# Substrate-limited apparent figure of merit

## Statement and conventions

A vertical unipolar switch consists of an n-type drift layer on an n-type substrate of resistivity $\rho$ and thickness $t$. All resistances below are specific resistances, that is, voltage drop divided by current density, with unit Ω cm². The blocking voltage $V$ is the electrostatic potential drop across the drift layer when the peak field equals the critical field $E_c$. With permittivity $\varepsilon$ (the relative value times the vacuum value) and electron mobility $\mu$ along the current, the figure of merit of the drift material is

$$B=\varepsilon\mu E_c^3 .$$

Let $R$ be the sum of the drift and substrate resistances. The apparent figure of merit is the quantity formed from $V$ and $R$ as if the substrate were absent,

$$b=\frac{4V^2}{R}.$$

The result to be derived is

$$b=\frac{B}{1+(V_0/V)^2},\qquad V_0=\sqrt{\frac{B\rho t}{4}}, \tag{1}$$

where $V_0$ is the blocking voltage at which the ideal drift resistance equals the substrate resistance.

The following premises define the ideal device.

1. Fields and currents are one-dimensional, and the current fills the same area in both layers.
2. The drift layer has a uniform donor density $N$, fully ionised in both the blocking and the conducting state.
3. The junction is one-sided: the p-type body at $x=0$ and the substrate at $x=W$ take up no blocking voltage.
4. The drift thickness $W$ is the depletion width at breakdown, so the field falls to zero at $x=W$.
5. In the conducting state the drift layer is neutral, its electron density is $N$, and the drift velocity is $\mu$ times the field.
6. $E_c$, $\mu$, $\rho$ and $t$ have the same values for all blocking voltages that are compared.
7. Channel, contact and other series resistances are set to zero.

The symbol $E(x)$ denotes the magnitude of the field, and $q$ is the elementary charge, taken positive.

## First derivation: Poisson's equation and series voltages

**Field and blocking voltage.** The ionised donors are positive, and the field points from them towards the body, in the direction of decreasing $x$. Poisson's equation for the magnitude is therefore

$$\frac{dE}{dx}=-\frac{qN}{\varepsilon},\qquad E(0)=E_c ,$$

with the solution

$$E(x)=E_c-\frac{qN}{\varepsilon}x .$$

The condition $E(W)=0$ gives

$$E_c=\frac{qNW}{\varepsilon}. \tag{2}$$

The blocking voltage is the integral of the field,

$$V=\int_0^W E(x)\,dx=E_cW-\frac{qNW^2}{2\varepsilon}=\frac{E_cW}{2}, \tag{3}$$

where the last step uses (2). Equations (3) and (2) fix the two design quantities in terms of $V$:

$$W=\frac{2V}{E_c},\qquad N=\frac{\varepsilon E_c}{qW}=\frac{\varepsilon E_c^2}{2qV}. \tag{4}$$

A larger blocking voltage thus demands a thicker layer and a lower donor density, each in proportion to the first power of $V$ or its inverse.

**Drift resistance.** In the conducting state the conductivity is $q\mu N$ at every depth. The drift resistance is

$$R_d=\int_0^W\frac{dx}{q\mu N}=\frac{W}{q\mu N}.$$

Inserting (4) gives

$$R_d=\frac{2V}{E_c}\,\frac{2V}{\mu\varepsilon E_c^2}=\frac{4V^2}{\varepsilon\mu E_c^3}=\frac{4V^2}{B}. \tag{5}$$

For a device without a substrate, $R=R_d$ and hence $b=B$. This is the reason for the factor 4 in the definition of $b$.

**Addition of the substrate.** The same current density $J$ passes through both layers. The voltage drop over the drift layer is $JR_d$, and that over the substrate is $J\rho t$. Their sum divided by $J$ is

$$R=\frac{4V^2}{B}+\rho t .$$

The apparent figure of merit follows as

$$b=\frac{4V^2}{4V^2/B+\rho t}=\frac{B}{1+B\rho t/(4V^2)} . \tag{6}$$

The two resistances are equal when $4V^2/B=\rho t$. The positive solution of this equation is $V=V_0=\sqrt{B\rho t/4}$. Replacing $B\rho t/4$ by $V_0^2$ in (6) gives (1).

## Second derivation: stored charge and division of heat

This route does not solve for the field profile, and it adds heat instead of voltages. Its central quantity is the mobile charge per unit area that the drift layer holds in the conducting state.

**Charge.** Apply Gauss's law in the blocking state to a box of unit area that encloses the drift layer. The field vanishes at the substrate face. At the junction face it has magnitude $E_c$ and points out of the box. The enclosed donor charge per area is therefore

$$Q=\varepsilon E_c . \tag{7}$$

In the conducting state the layer is neutral, so the electrons in it carry a charge of the same magnitude $Q$ per area.

**Thickness.** Divide the donor charge into thin sheets. A sheet of charge $dQ$ per area at depth $x$, together with its countercharge at $x=0$, forms a parallel-plate capacitor. Its field is $dQ/\varepsilon$ between the plates and zero outside, so it contributes $x\,dQ/\varepsilon$ to the potential drop. By superposition,

$$V=\frac{1}{\varepsilon}\int x\,dQ=\frac{Q}{\varepsilon}\,\frac{W}{2},$$

because the centroid of a uniform charge lies at $W/2$. Hence

$$W=\frac{2\varepsilon V}{Q}. \tag{8}$$

**Heat in the drift layer.** Let the electrons move with speed $v$. The charge $Q$ is spread evenly over the thickness $W$, so the current density has magnitude

$$J=\frac{Qv}{W}.$$

The driving field has magnitude $v/\mu$, and it exerts a force $Qv/\mu$ on the electrons per unit area. The power it delivers per unit area is force times speed:

$$P_d=\frac{Qv^2}{\mu}=\frac{J^2W^2}{\mu Q}.$$

In a steady state this power is released as heat. Elimination of $W$ with (8), and then of $Q$ with (7), gives

$$P_d=J^2\,\frac{4\varepsilon^2V^2}{\mu Q^3}=J^2\,\frac{4V^2}{\varepsilon\mu E_c^3}=J^2\,\frac{4V^2}{B}. \tag{9}$$

The cube of the critical field appears here as the cube of the stored charge. Two powers come from the square of the thickness and one from the number of carriers that share the current.

**Division of the heat.** The substrate releases $J^2\rho$ per unit volume, hence

$$P_s=J^2\rho t$$

per unit area. If $U$ is the voltage across both layers, the source supplies $UJ=J^2R$ per unit area. Energy balance requires

$$J^2R=P_d+P_s .$$

Let $\eta=P_d/(P_d+P_s)$ be the share of the heat released in the drift layer. From (9), $4V^2J^2=BP_d$, and therefore

$$b=\frac{4V^2J^2}{J^2R}=\frac{BP_d}{P_d+P_s}=\eta B . \tag{10}$$

The apparent figure of merit is the figure of merit of the drift material multiplied by the drift layer's share of the heat. The ratio of the two heats is

$$\frac{P_s}{P_d}=\frac{B\rho t}{4V^2}.$$

It equals one at a voltage $V_0$ with $V_0^2=B\rho t/4$, and at any other voltage it is $(V_0/V)^2$. Since $\eta=1/(1+P_s/P_d)$, equation (10) becomes (1). Equal heats at a common current density mean equal resistances, so this $V_0$ is the one found in the first derivation.

## Consequences

**Limits.** For $V\to\infty$ at fixed $B$ and $\rho t$, $b$ tends to $B$. For $V\to0$, $b$ tends to $4V^2/(\rho t)$, which does not contain the drift material. At $V=V_0$ the apparent value is $B/2$.

**Sensitivity.** Differentiation of (1) gives

$$\frac{d\ln b}{d\ln V}=\frac{2(V_0/V)^2}{1+(V_0/V)^2}. \tag{11}$$

The logarithmic slope falls from 2 at low voltage through 1 at $V=V_0$ towards 0 at high voltage. A rise of $b$ with blocking voltage therefore follows from the substrate term even though $B$ is constant.

**Correction for the substrate.** The reciprocal of (1) is

$$\frac1b=\frac1B+\frac{\rho t}{4}\,\frac1{V^2}. \tag{12}$$

Devices that share $B$ and $\rho t$ lie on a straight line when $1/b$ is plotted against $1/V^2$. The intercept is $1/B$ and the slope is $\rho t/4$. For a single device with known $\rho t$, solving (12) for $B$ gives

$$B=\frac{b}{1-b\rho t/(4V^2)} .$$

The denominator equals $1-\rho t/R$, which is positive because $R>\rho t$.

**Substrate thickness.** Suppose that $b$ may fall below $B$ by at most a fraction $\delta$, with $0<\delta<1$. The condition $b\ge(1-\delta)B$ is equivalent to $B\rho t/(4V^2)\le\delta/(1-\delta)$, and therefore to

$$t\le\frac{4V^2}{B\rho}\,\frac{\delta}{1-\delta}. \tag{13}$$

At fixed $\delta$, $B$ and $\rho$, the permitted thickness grows as the square of the blocking voltage.

## Model device with a blocking voltage of 3300 V

The numerical case is a model vertical MOSFET of the 4H-SiC kind. Its assumed drift parameters are a relative permittivity of 10, a mobility of 900 cm²/(V s) and a critical field of 2 × 10⁶ V/cm. The substrate has an assumed resistivity of 0.02 Ω cm and an assumed thickness of 350 µm. The numbers that follow belong to this model.

Equation (4) gives a drift thickness of 33 µm and a donor density of 3.35 × 10¹⁵ cm⁻³. The figure of merit is $B=$ 6.38 × 10⁹ W/cm², where 1 W/cm² is the same unit as 1 V²/(Ω cm²). The drift resistance is 0.00683 Ω cm², and the substrate resistance is 7.00 × 10⁻⁴ Ω cm². They would be equal at $V_0=$ 1060 V.

The figure compares the apparent figure of merit $b$ with its low-voltage limit $4V^2/(\rho t)$ and its high-voltage limit $B$. The blocking voltage varies, with $W$ and $N$ redesigned by (4), while the permittivity, mobility, critical field and substrate keep the values of the model. The two limits cross at $V_0$, where $b$ has half the value of $B$, and $b$ passes gradually from one limit to the other.

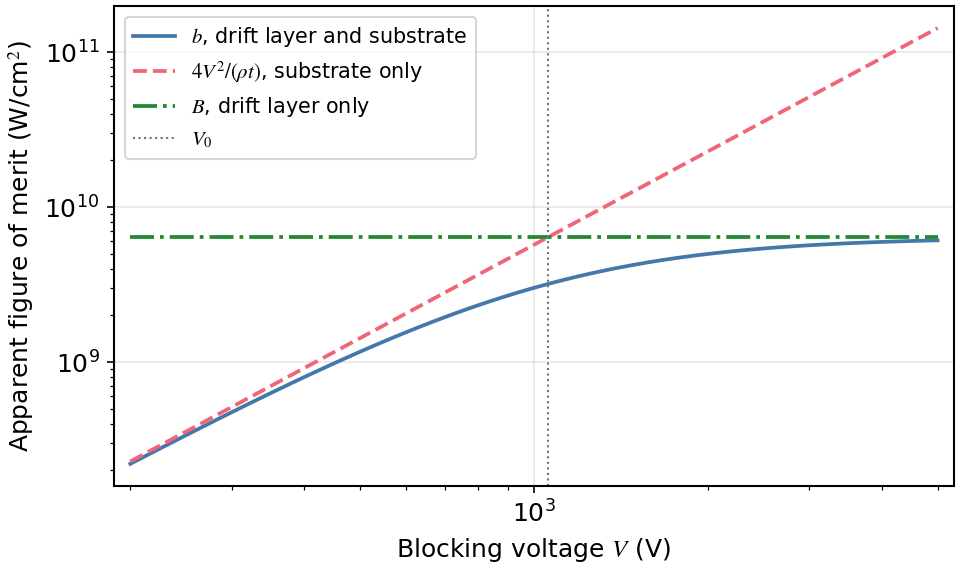

At the blocking voltage of 3300 V the apparent figure of merit is 5.78 × 10⁹ W/cm², or 0.907 times $B$. By (10), the substrate releases 9.29 % of the heat. The table repeats the calculation for two further blocking voltages, with $W$ and $N$ redesigned by (4) and all other parameters unchanged.

| $V$ (V) | $R_d$ (Ω cm²) | $\rho t$ (Ω cm²) | $b/B$ |
|---|---|---|---|
| 1200 | 9.04 × 10⁻⁴ | 7.00 × 10⁻⁴ | 0.563 |
| 3300 | 0.00683 | 7.00 × 10⁻⁴ | 0.907 |
| 6500 | 0.0265 | 7.00 × 10⁻⁴ | 0.974 |

If the shortfall of $b$ at 3300 V is to be at most 5 %, equation (13) permits a substrate thickness of up to 180 µm. The assumed substrate exceeds this limit and would have to be thinned.

## What each route assumes

Both routes use the seven premises listed at the start. They use them at different places.

**The first route** needs the donor density at every depth. Uniform doping enters twice: it makes the field linear in (3), and it makes the conductivity constant in (5). The route further assumes that Ohm's law holds locally in both layers and that the voltage drops add at a common current density. It makes no statement about where the supplied energy goes.

**The second route** needs the total charge, its centroid and a common electron speed. Uniform doping places the centroid at $W/2$ and gives all electrons the same speed at a given current density. Neutrality in the conducting state carries the charge found from the blocking field over to the mobile electrons. The route further assumes a steady state in which the supplied electrical energy leaves as heat released in the two layers.

Two premises can be relaxed without a new derivation. If a further series resistance $R_x$ does not depend on $V$, it adds $JR_x$ to the voltage in the first route and $J^2R_x$ to the heat in the second. In both cases $\rho t$ is replaced by $\rho t+R_x$, and $V_0$ becomes the voltage at which $R_d$ equals this sum.

If $E_c$ or $\mu$ depends on the donor density, $B$ becomes a function $B(V)$ through (4). With $\mu$ and $E_c$ taken at the density of each design, (6) and (10) hold separately at each $V$. The voltage of equal resistances is then a solution of $V^2=B(V)\rho t/4$, and the straight line (12) no longer follows, because its intercept varies with $V$.